# Self-force of an augmentation charge

In the ultrasoft pseudopotential method, the smooth orbitals hold too little charge near the nuclei. The missing part is restored as an **augmentation charge** attached to each atom. This charge lies in the local potential of its own atom, which pulls on it. The pull can be obtained in two ways: from a map of the charge at fixed atomic positions, or from the change in energy when the potential is displaced. The two results are equal and opposite, so an atom exerts no net force on itself.

The example is atom A of a two-atom model in a periodic cubic cell, treated by self-consistent density-functional theory with Slater exchange. Its parameters are round numbers and describe no real material. Hartree atomic units are used, and electron density counts as positive.

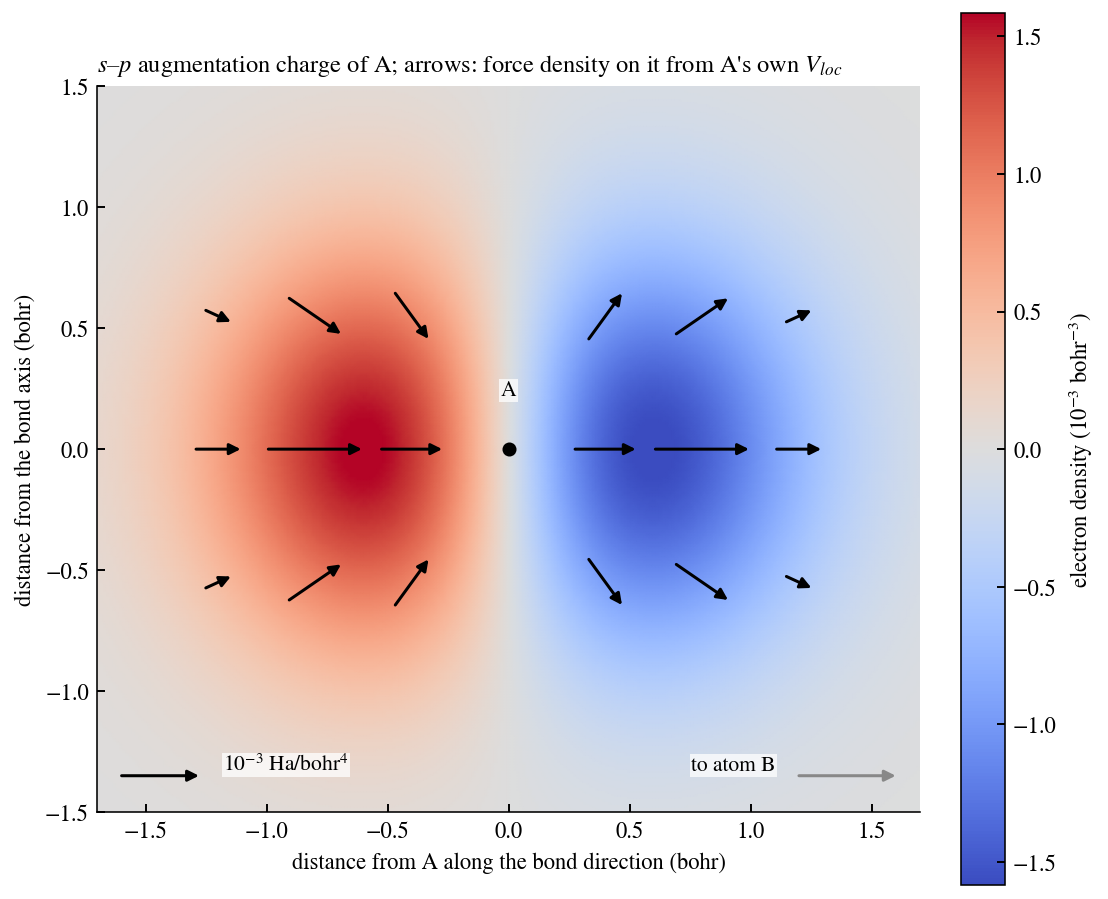

## The part that feels a force

The map shows only the part of the augmentation charge that arises from mixing *s* and *p* character on A. It is odd about the atom and contains no net charge. The *s* channel alone supplies a further 0.376 electrons, spread evenly around A. At the centres of the coloured lobes, this even part has a density of about 0.067 bohr⁻³, some forty times the extreme values on the colour scale. Blue therefore marks a small reduction of a positive density.

Despite its size, the even part contributes nothing to the self-force, because the pulls on its opposite sides cancel. In the odd part they add. Follow the arrows along the bond axis from the red lobe to the blue one: the density changes sign at A, but so does the direction of the ion's attraction, and their product keeps its direction. Off the axis, the transverse components above and below cancel, leaving a net force along the bond.

## From the map to a force

The odd density has the form $x\,e^{-r^2/2a^2}$, where $x$ is the distance from A along the bond and $r$ the distance from A. Its extremes lie on the axis at $x=\pm a$, so the width $a$ can be read from the position of either lobe's centre. With $n_0$ the magnitude of the density there, integration over space gives the dipole moment of the electron density,

$$d=(2\pi)^{3/2}e^{1/2}\,a^4n_0\approx 26.0\,a^4n_0 .$$

The colour scale gives $n_0\approx1.6\times10^{-3}$ bohr⁻³. Together with $a$ from the horizontal axis, this yields $d\approx5.4\times10^{-3}$ electron·bohr. The position needs the more careful reading: since it enters as the fourth power, an error of 5% in $a$ changes $d$ by about 20%.

Such a dipole is equivalent to a slight displacement of a Gaussian charge from the centre of the ion's potential. The restoring force per unit dipole is the curvature of that potential, averaged over the Gaussian. Poisson's equation fixes the sum of the curvatures in three perpendicular directions, and the cubic symmetry about A assigns one third to each:

$$K=\frac{4\pi Z}{3}\left[\frac{1}{\big(2\pi(s^2+a^2)\big)^{3/2}}-\frac1\Omega\right].$$

Here $Z=2$ is the ion's charge, $s=0.7$ bohr its Gaussian width and $\Omega=343$ bohr³ the cell volume. The last term comes from the uniform background that neutralizes the ion in a periodic cell. With the same reading of $a$, $K\approx0.654$ Ha/bohr², and the force on the charge is

$$F=Kd\approx3.5\times10^{-3}\ \text{Ha/bohr}.$$

Its direction is that of the axial arrows.

## From a displacement to the same force

The second route needs neither the dipole nor the curvature. A's augmentation charge is singled out from the rest of the electron density and frozen in place. A's local potential is then moved slightly along the bond, and the change in the interaction energy of these two alone is divided by the displacement. Minus this slope is the force that the augmentation charge exerts on the potential. Its value is $-0.003544$ Ha/bohr, with the direction towards B taken as positive.

The magnitude agrees with the estimate from the map, and the opposite sign is required by translation. If the potential is centred at $\mathbf R_1$ and the rigid augmentation charge at $\mathbf R_2$, their interaction energy depends only on $\mathbf R_1-\mathbf R_2$. Moving one forward changes the energy as much as moving the other backward. The dipole seen in the map thus determines the slope of an energy curve along which the charge itself never moves.

## Consequence for calculated forces

In the usual force formula, the two contributions appear in different places: the force on the potential in the *local* term, the force on the charge in the *augmentation* term. Each term therefore contains a self-force that disappears only in their sum. If a program kept the local term complete but left A's own potential out of the field acting on A's augmentation charge, the self-force in the local term would remain uncancelled. The error here would be 0.003544 Ha/bohr, or 1.4% of the total force on A along the bond. The even charge, however large, would not reveal the mistake; an atom with *s*–*p* mixing would.